\section*{Worked problem: how far does an electron carry its energy?}

\subsection*{Statement}

A capacitive gap of width $G=$ 2 cm holds nitrogen at 1 Torr and 300 K, treated as an ideal gas of molecules at rest with mass $M=$ 28 amu. A dilute electron swarm of uniform density fills the gap. The collision data belong to a model and are assumed:
\begin{itemize}
\item collision cross section $\sigma=$ 10 \AA$^2$;
\item reference electron energy $\varepsilon=$ 3 eV, at which all coefficients are evaluated and then held constant;
\item mean fraction of its energy that an electron loses per collision, $\delta=$ 0.01, with inelastic collisions included.
\end{itemize}
Each collision randomises the direction of the electron. The electrodes reflect electrons without energy loss, and energy moves across the gap by diffusion alone. The field heating, averaged over an rf period, is prescribed as a uniform part plus a small part proportional to $\cos(kx)$, where $x$ runs from one electrode to the other.

\begin{enumerate}
\item[(a)] Derive the energy relaxation length $\lambda_\varepsilon$.
\item[(b)] Evaluate it for the assumed $\delta$, and again for purely elastic collisions.
\item[(c)] Decide whether the mean energy follows the local heating when $k=\pi/G$ and when $k=3\pi/G$. Call the response local if it reaches at least 0.9 of the value that the heating at the same place would give without diffusion.
\end{enumerate}

\subsection*{Solution}

\paragraph{Step 1: the diffusion coefficient.}
Let $v$ be the electron speed, $\nu$ the collision frequency and $\ell=v/\nu$ the mean free path.

\emph{Predict: how long does an electron remember its velocity component $v_x$?}

It remembers it until the next collision. The probability of no collision during a time $t$ is $e^{-\nu t}$, and the average of $v_x^2$ over all directions is $v^2/3$. The diffusion coefficient is the time integral of the velocity correlation:
\begin{equation}
D=\int_0^\infty \frac{v^2}{3}\,e^{-\nu t}\,dt=\frac{v^2}{3\nu}=\frac{\ell v}{3}.
\end{equation}

\paragraph{Step 2: the energy balance.}
An electron loses the fraction $\delta$ of its energy per collision, so its energy decays at the rate $\delta\nu$. Let $W(x,t)$ be the electron energy per volume and $S(x)$ the heating power per volume. With constant coefficients,
\begin{equation}
\frac{\partial W}{\partial t}=D\,\frac{\partial^2 W}{\partial x^2}-\delta\nu\,W+S .
\end{equation}
The equation is linear. In the steady state, averaged over an rf period, the uniform heating $S_0$ gives $W_0=S_0/(\delta\nu)$. The deviation $w=W-W_0$ obeys the same balance with the remaining heating $s=S-S_0$:
\begin{equation}
D\,\frac{d^2w}{dx^2}-\delta\nu\,w+s=0 .
\end{equation}

\emph{Predict: what shape does $w$ take where $s=0$?}

There $d^2w/dx^2=w/\lambda_\varepsilon^2$, so the solution that falls away from a heated region is $e^{-x/\lambda_\varepsilon}$, with
\begin{equation}
\lambda_\varepsilon=\sqrt{\frac{D}{\delta\nu}}=\sqrt{\frac{v^2}{3\delta\nu^2}}=\frac{\ell}{\sqrt{3\delta}} .
\end{equation}
This is the distance set by diffusion during the energy loss time $\tau_\varepsilon=1/(\delta\nu)$, since $\lambda_\varepsilon=\sqrt{D\tau_\varepsilon}$. It answers (a).

\paragraph{Step 3: purely elastic collisions.}
Let an electron of mass $m_e$ strike a molecule at rest and scatter through an angle $\chi$ in the centre-of-mass frame. Adding the centre-of-mass velocity to the rotated relative motion gives the fractional energy loss
\begin{equation}
\frac{\Delta\varepsilon}{\varepsilon}=\frac{2m_eM}{(m_e+M)^2}\,(1-\cos\chi).
\end{equation}

\emph{Predict: what remains of the angular factor after isotropic scattering?}

The mean of $\cos\chi$ is zero, so the factor averages to 1. To leading order in $m_e/M$,
\begin{equation}
\delta_{\mathrm{el}}=\frac{2m_e}{M},\qquad
\lambda_{\varepsilon,\mathrm{el}}=\ell\sqrt{\frac{M}{6m_e}} .
\end{equation}

\paragraph{Step 4: numbers for the gap.}
The gas density is $n=p/(k_BT)$, which gives 3.22 × 10²² m$^{-3}$. The mean free path follows:
\begin{equation}
\ell=\frac{1}{n\sigma}=0.311\ \mathrm{mm}.
\end{equation}
The reference energy fixes the speed and the collision frequency:
\begin{equation}
v=\sqrt{\frac{2\varepsilon}{m_e}}=1.03\ \mathrm{mm/ns},\qquad
\nu=\frac{v}{\ell}=3.31\ \mathrm{ns^{-1}} .
\end{equation}
For the assumed $\delta$, the diffusion coefficient and the energy loss time are
\begin{equation}
D=\frac{\ell v}{3}=0.106\ \mathrm{mm^2/ns},\qquad
\tau_\varepsilon=\frac{1}{\delta\nu}=30.2\ \mathrm{ns}.
\end{equation}
The product $D\tau_\varepsilon$ has the unit $\mathrm{mm^2}$, and its root is
\begin{equation}
\lambda_\varepsilon=\sqrt{D\tau_\varepsilon}=1.79\ \mathrm{mm}.
\end{equation}

\emph{Predict: if the reference energy were doubled at fixed $\sigma$ and $\delta$, would $\lambda_\varepsilon$ change?}

It would not. The speed cancels in $\ell/\sqrt{3\delta}$: a faster electron diffuses faster, but it also collides, and loses energy, more often.

For purely elastic collisions the loss fraction $2m_e/M$ is 3.92 × 10⁻⁵, and
\begin{equation}
\lambda_{\varepsilon,\mathrm{el}}=\ell\sqrt{\frac{M}{6m_e}}=28.7\ \mathrm{mm},
\end{equation}
which exceeds the gap width. This answers (b).

\paragraph{Step 5: the test of locality.}
Take $s=S_1\cos(kx)$. Reflecting electrodes require $dw/dx=0$ at $x=0$ and $x=G$, which $\cos(kx)$ satisfies for $k=j\pi/G$ with $j=1,2,3,\dots$

\emph{Predict: does diffusion raise or lower the peaks of $w$?}

Insert $w=w_1\cos(kx)$ into the balance. Diffusion adds $Dk^2$ to the loss rate and so lowers the peaks:
\begin{equation}
w_1=\frac{S_1}{\delta\nu+Dk^2}.
\end{equation}
Without diffusion the amplitude would be $S_1/(\delta\nu)$. The ratio of the two is the response factor
\begin{equation}
R=\frac{1}{1+k^2\lambda_\varepsilon^2}.
\end{equation}
$R$ is close to 1 if and only if $\lambda_\varepsilon\ll 1/k$, where $1/k$ is the gradient length of the field heating. The longest such length that fits between the electrodes is $G/\pi$. A nonuniform heating pattern can therefore be followed locally only if $\lambda_\varepsilon$ is small compared with both its own gradient length and $G/\pi$.

The condition is necessary for local kinetics as a whole: if the local heating fixed the full energy distribution, it would also fix the mean energy.

\emph{Predict: which of the four combinations below passes the criterion?}

\begin{center}
\begin{tabular}{lccc}
Energy loss & $\lambda_\varepsilon$ (mm) & $R$ for $k=\pi/G$ & $R$ for $k=3\pi/G$\\
\hline
assumed $\delta$ & 1.79 & 0.926 & 0.583\\
elastic only & 28.7 & 0.0470 & 0.00545
\end{tabular}
\end{center}

The gradient lengths are $G/\pi=$ 6.37 mm and $G/(3\pi)=$ 2.12 mm. With the assumed $\delta$, the response to the gap-wide pattern passes the criterion of 0.9, while the response to the shorter pattern fails. With elastic losses alone, both fail.

Both responses become more local as $\delta$ grows, but the gap-wide pattern reaches the criterion already at $\delta=$ 0.0071, the shorter one only at 0.064. The curves give $R$ against $\delta$ for the two patterns, with the gap held at 2 cm, the gas at 1 Torr and 300 K, and the cross section at 10 \AA$^2$. The vertical lines mark the two loss fractions of the table.

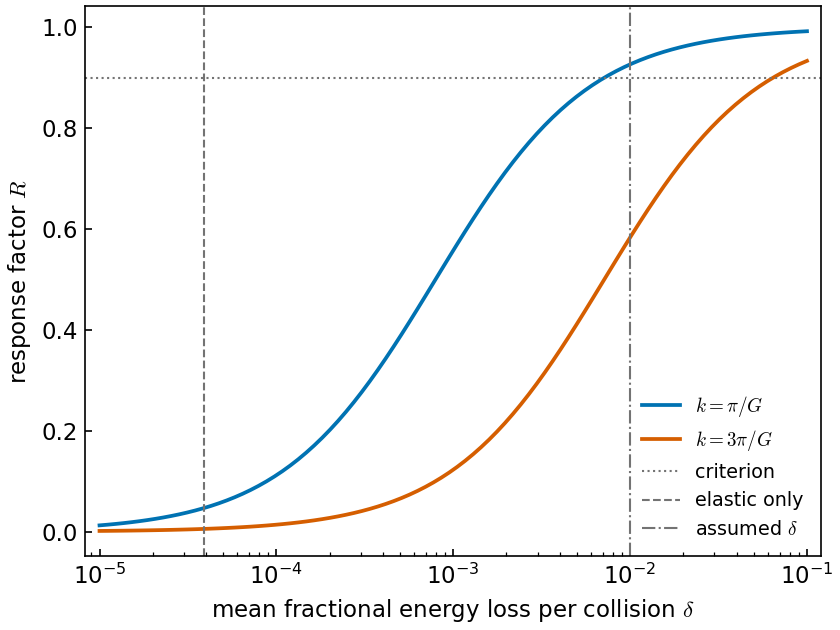

\subsection*{Answer}

The relaxation length is $\lambda_\varepsilon=\ell/\sqrt{3\delta}$, and $\ell\sqrt{M/(6m_e)}$ for purely elastic collisions. In this model of the nitrogen gap it is 1.79 mm with the assumed inelastic losses and 28.7 mm without them. The same gas in the same gap thus responds locally to one heating pattern and nonlocally to another: the verdict depends on $k\lambda_\varepsilon$, not on the pressure or the gap width alone.